# Scale length of a coaxial wire transistor

**Lecturer:** Take a straight semiconductor wire of radius $R$ and permittivity $\varepsilon_s$, wrapped in an insulator of thickness $t_i$ and permittivity $\varepsilon_i$. A metal gate at $R_g=R+t_i$ surrounds the channel from its source end $z=0$ to its drain end $z=L$. Both permittivities are uniform and isotropic. The fixed charge depends on the radius $r$ alone, and mobile charge is left out.

Let $V(r,z)$ be the potential and $V_\infty(r)$ the potential of an endless wire with the same fixed charge and gate voltage. The source and drain enter through $\varphi=V-V_\infty$. We seek axisymmetric products $\varphi=f(r)Z(z)$. The scale length $\lambda$ is defined by $Z''=Z/\lambda^2$, so $e^{\pm z/\lambda}$ changes by a factor $e$ over $\lambda$.

## Problem 1: The core

*Show that the separation constant is positive, and find $f$ in the wire.*

**Student:** The wire may be doped. Your definition of $\lambda$ has no doping in it.

**Lecturer:** $V$ and $V_\infty$ obey Poisson's equation with the same charge, so the charge cancels in their difference. In each material $\nabla^2\varphi=0$, which separates into

$$Z''=\kappa Z,\qquad \frac1r\,(r f')'=-\kappa f .$$

The constant $\kappa$ is the same in wire and insulator, because $\varphi$ is continuous at $r=R$ for every $z$.

**Student:** Why not a negative $\kappa$? Then $Z$ would oscillate and nothing would decay.

**Lecturer:** The boundary conditions forbid it. The gate voltage is already in $V_\infty$, so $f(R_g)=0$. At $r=R$ both $f$ and $\varepsilon f'$ are continuous, since any fixed interface charge also cancels in the difference. Multiply the radial equation by $\varepsilon r f^*$ and integrate by parts from axis to gate. The boundary terms vanish at the axis and at the gate and cancel at $r=R$, which leaves

$$\int_0^{R_g}\varepsilon\, r\,|f'|^2\,dr=\kappa\int_0^{R_g}\varepsilon\, r\,|f|^2\,dr .$$

If the left side were zero, $f$ would be constant, and $f(R_g)=0$ would make it vanish everywhere. Hence $\kappa>0$, and we may write $\kappa=1/\lambda^2$.

In the variable $r/\lambda$ the radial equation is Bessel's equation of order zero, with solutions $J_0$ and $Y_0$. Since $Y_0$ diverges on the axis, the wire has

$$f=A\,J_0(r/\lambda),\qquad 0\le r\le R .$$

## Problem 2: The shell

*Find $f$ in the insulator so that it vanishes at the gate.*

**Student:** $J_0$ again, then. You have just thrown $Y_0$ out.

**Lecturer:** I threw it out because of the axis, and the shell does not contain the axis. There $f=\alpha J_0(r/\lambda)+\beta Y_0(r/\lambda)$. With

$$a=\frac R\lambda,\qquad b=\frac{R+t_i}{\lambda},$$

the gate requires $\alpha J_0(b)+\beta Y_0(b)=0$. This is met by $\alpha=B\,Y_0(b)$ and $\beta=-B\,J_0(b)$, so

$$f=B\,D(r/\lambda),\qquad D(x)=J_0(x)Y_0(b)-Y_0(x)J_0(b).$$

**Student:** And if $J_0(b)$ and $Y_0(b)$ are both zero, your function is zero too.

**Lecturer:** The Wronskian rules that out:

$$J_1(x)Y_0(x)-J_0(x)Y_1(x)=\frac{2}{\pi x}.$$

At $x=b$ the right side is not zero, so the two functions cannot vanish together. For the slope, use $J_0'=-J_1$ and $Y_0'=-Y_1$:

$$D'(x)=-N(x),\qquad N(x)=J_1(x)Y_0(b)-Y_1(x)J_0(b).$$

At the gate this gives $D'(b)=-2/(\pi b)$, so $D$ is positive just inside the gate.

## Problem 3: The mode equation

*Join the two solutions at $r=R$.*

**Student:** I would make $f$ and $f'$ continuous. A potential should be smooth.

**Lecturer:** The radial displacement is continuous, and it contains the permittivity. The two conditions are

$$A J_0(a)=B D(a),\qquad \varepsilon_s A J_1(a)=\varepsilon_i B N(a),$$

where the common factor $-1/\lambda$ has been cancelled from the second. A nonzero pair $(A,B)$ exists when the determinant vanishes:

$$\varepsilon_s J_1(a)\,D(a)=\varepsilon_i J_0(a)\,N(a).$$

Division by $J_0(a)D(a)$ gives

$$\boxed{\;\varepsilon_s\frac{J_1(a)}{J_0(a)}=\varepsilon_i\,\frac{J_1(a)Y_0(b)-Y_1(a)J_0(b)}{J_0(a)Y_0(b)-Y_0(a)J_0(b)}\;}$$

**Student:** You divided by something that may be zero.

**Lecturer:** Then follow that case. The zeros of $J_0$ and of $D$ are simple, so $J_1(a)\neq0$ where $J_0(a)=0$, and $N(a)\neq0$ where $D(a)=0$. By the determinant equation, if one of $J_0(a)$ and $D(a)$ vanishes, so does the other. Such a mode has a node at the interface. The undivided equation includes it and the quotient form does not.

## Problem 4: Equal permittivities

*Reduce the mode equation for $\varepsilon_s=\varepsilon_i$.*

**Student:** The interface then has no electrical effect, yet $a$ is still in the equation.

**Lecturer:** It drops out. Expand the products; the terms with $Y_0(b)$ cancel, and the Wronskian gives

$$J_1(a)D(a)-J_0(a)N(a)=J_0(b)\,[J_0(a)Y_1(a)-J_1(a)Y_0(a)]=-\frac{2J_0(b)}{\pi a}.$$

Insert $J_0(a)N(a)$ from this line into the determinant equation:

$$(\varepsilon_s-\varepsilon_i)\,J_1(a)\,D(a)=\frac{2\varepsilon_i}{\pi a}\,J_0(b).$$

For equal permittivities this is $J_0(b)=0$. The smallest positive root $j_{0,1}=2.405$ belongs to the longest scale length,

$$\lambda_0=\frac{R+t_i}{j_{0,1}}=\frac{R+t_i}{2.405} .$$

## Problem 5: Picking the longest mode

*For $\varepsilon_s>\varepsilon_i$, show that the longest mode has $b<j_{0,1}$, and that any root in this range is the longest mode.*

**Student:** My root finder returns one number. It doesn't tell me which mode I have.

**Lecturer:** Count nodes. Sturm's oscillation theorem applies to this radial problem, with positive piecewise constant $\varepsilon$, $f$ finite on the axis and $f(R_g)=0$. It says that the mode with the smallest $1/\lambda^2$ is the one without a node between axis and gate.

Take that mode. It has no node in the wire or at the interface, so $a<j_{0,1}$ and $J_1(a)>0$. It has no node in the shell, so $D$ keeps the sign it has just inside the gate, and $D(a)>0$. The last equation of Problem 4 then gives $J_0(b)>0$.

**Student:** $J_0$ is positive again beyond its second zero. Perhaps $b$ lies there.

**Lecturer:** Then both of the first two zeros of $J_0$ would lie between $a$ and $b$. By Sturm's separation theorem, the independent solution $D$ would have a zero between them, which would be a node in the shell. That contradicts the choice of mode, so $b<j_{0,1}$ and

$$\lambda>\lambda_0\qquad(\varepsilon_s>\varepsilon_i).$$

For the converse, let a root have $b<j_{0,1}$. Since $a<b$, the wire has no node. A node in the shell, together with the zero of $D$ at $b$, would enclose a zero of $J_0$ below $j_{0,1}$, and there is none. The root is therefore the longest mode.

## Problem 6: From scale length to gate length

*Find how strongly the drain end acts at mid-channel through the longest mode.*

**Student:** One exponential from the drain gives $e^{-L/2\lambda}$ at the middle. Done.

**Lecturer:** That exponential does not vanish at the source end, where the value is held too. Normalise the mode to $f(0)=1$, and let $c_S$ and $c_D$ be its coefficients at the two ends. The solution of $Z''=Z/\lambda^2$ with these end values is

$$Z(z)=\frac{c_S\sinh[(L-z)/\lambda]+c_D\sinh(z/\lambda)}{\sinh(L/\lambda)} .$$

The change at $z=L/2$ per change of $c_D$ is

$$\eta=\frac{\sinh(L/2\lambda)}{\sinh(L/\lambda)}=\frac{1}{2\cosh(L/2\lambda)} .$$

For a required $\eta$ between 0 and $1/2$, the gate length is

$$L=2\lambda\,\operatorname{arcosh}\frac{1}{2\eta}.$$

At fixed $L$, $\eta$ grows with $\lambda$, so the longest mode has the largest coupling per unit end coefficient.

## Problem 7: An InAs wire with an alumina shell

*A zinc-blende InAs wire of radius 12 nm at 300 K carries a 4 nm shell of Al$_2$O$_3$. Find $\lambda$ and the gate length for $\eta=0.02$.*

**Lecturer:** For the wire we take the static relative permittivity 14.84, a compiled value (Rakita 2019). The shell is modelled as isotropic, with an assumed relative permittivity of 9. The results below belong to this model.

**Student:** I'd use the equal-permittivity formula and skip the Bessel equation. It gives $\lambda_0=6.65$ nm.

**Lecturer:** Test that shortcut. The ratio $a/b=R/(R+t_i)=0.750$ is fixed by the geometry, so the mode equation has one unknown, $b$. Its root below $j_{0,1}$ is

$$b=2.111,\qquad a=1.583,$$

and therefore

$$\lambda=\frac{R+t_i}{b}=7.58\ \text{nm}.$$

By Problem 5 this is the longest mode. It exceeds your value by 13.9 percent.

The plot below shows $\lambda$ from the mode equation and your $\lambda_0$ against the relative permittivity of the shell, with $R=12$ nm, $t_i=4$ nm and the wire's relative permittivity of 14.84 held fixed. The two agree only where the permittivities are equal. Your shortcut gives too small a scale length to the left of that crossing, increasingly so as $\varepsilon_i$ falls, and too large a one to the right.

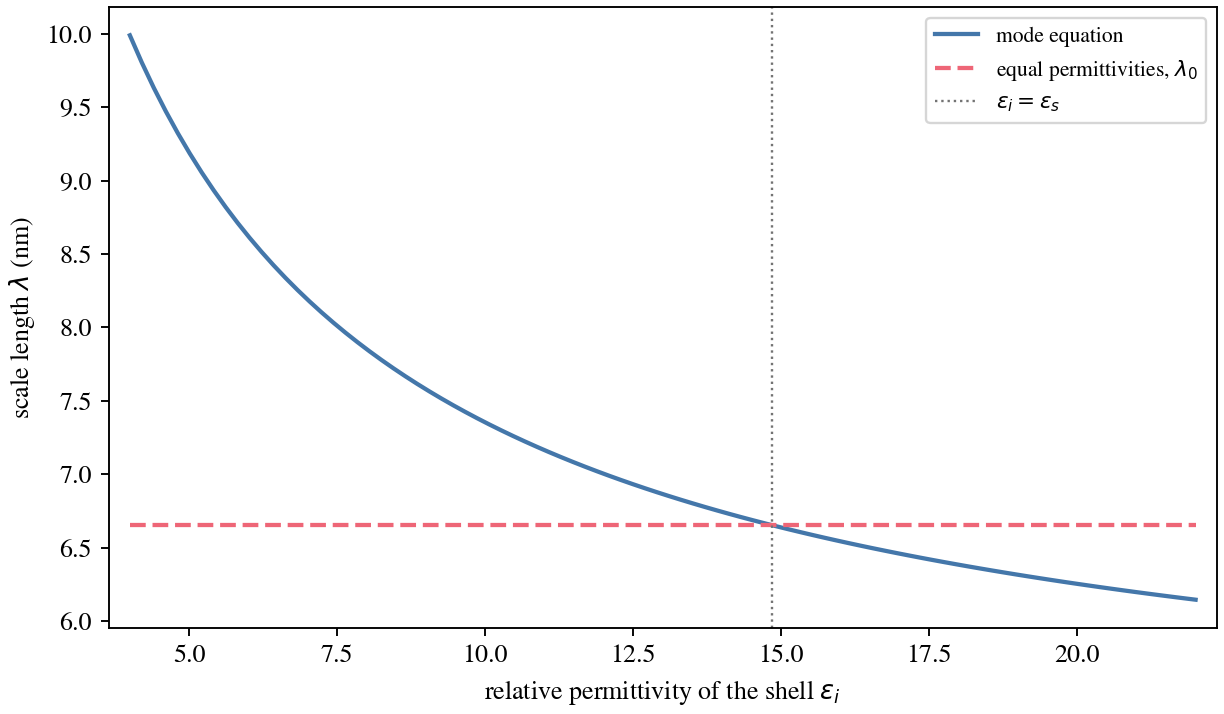

**Student:** Can I check the root without the mode equation?

**Lecturer:** Use the integral identity of Problem 1. With $x=r/\lambda$, relative permittivities and $A=1$, it reads

$$\int_0^b\varepsilon\,x\left(\frac{df}{dx}\right)^2dx=\int_0^b\varepsilon\,x f^2\,dx .$$

The left integral is 10.590 and the right one is 10.590.

**Student:** And what does my shortcut cost in gate length?

**Lecturer:** Put both scale lengths into Problem 6:

| Scale length used | $\lambda$ in nm | $L$ in nm | $\eta$ from the full $\lambda$ |
|---|---|---|---|
| Equal permittivities | 6.65 | 52.1 | 0.0322 |
| Mode equation | 7.58 | 59.3 | 0.0200 |

**Student:** So my gate is too short, and its coupling misses the target of 0.02.

**Lecturer:** Yes. In this model the shell has the lower permittivity, so $\lambda>\lambda_0$. The required gate length is proportional to $\lambda$, and it comes to 59.3 nm.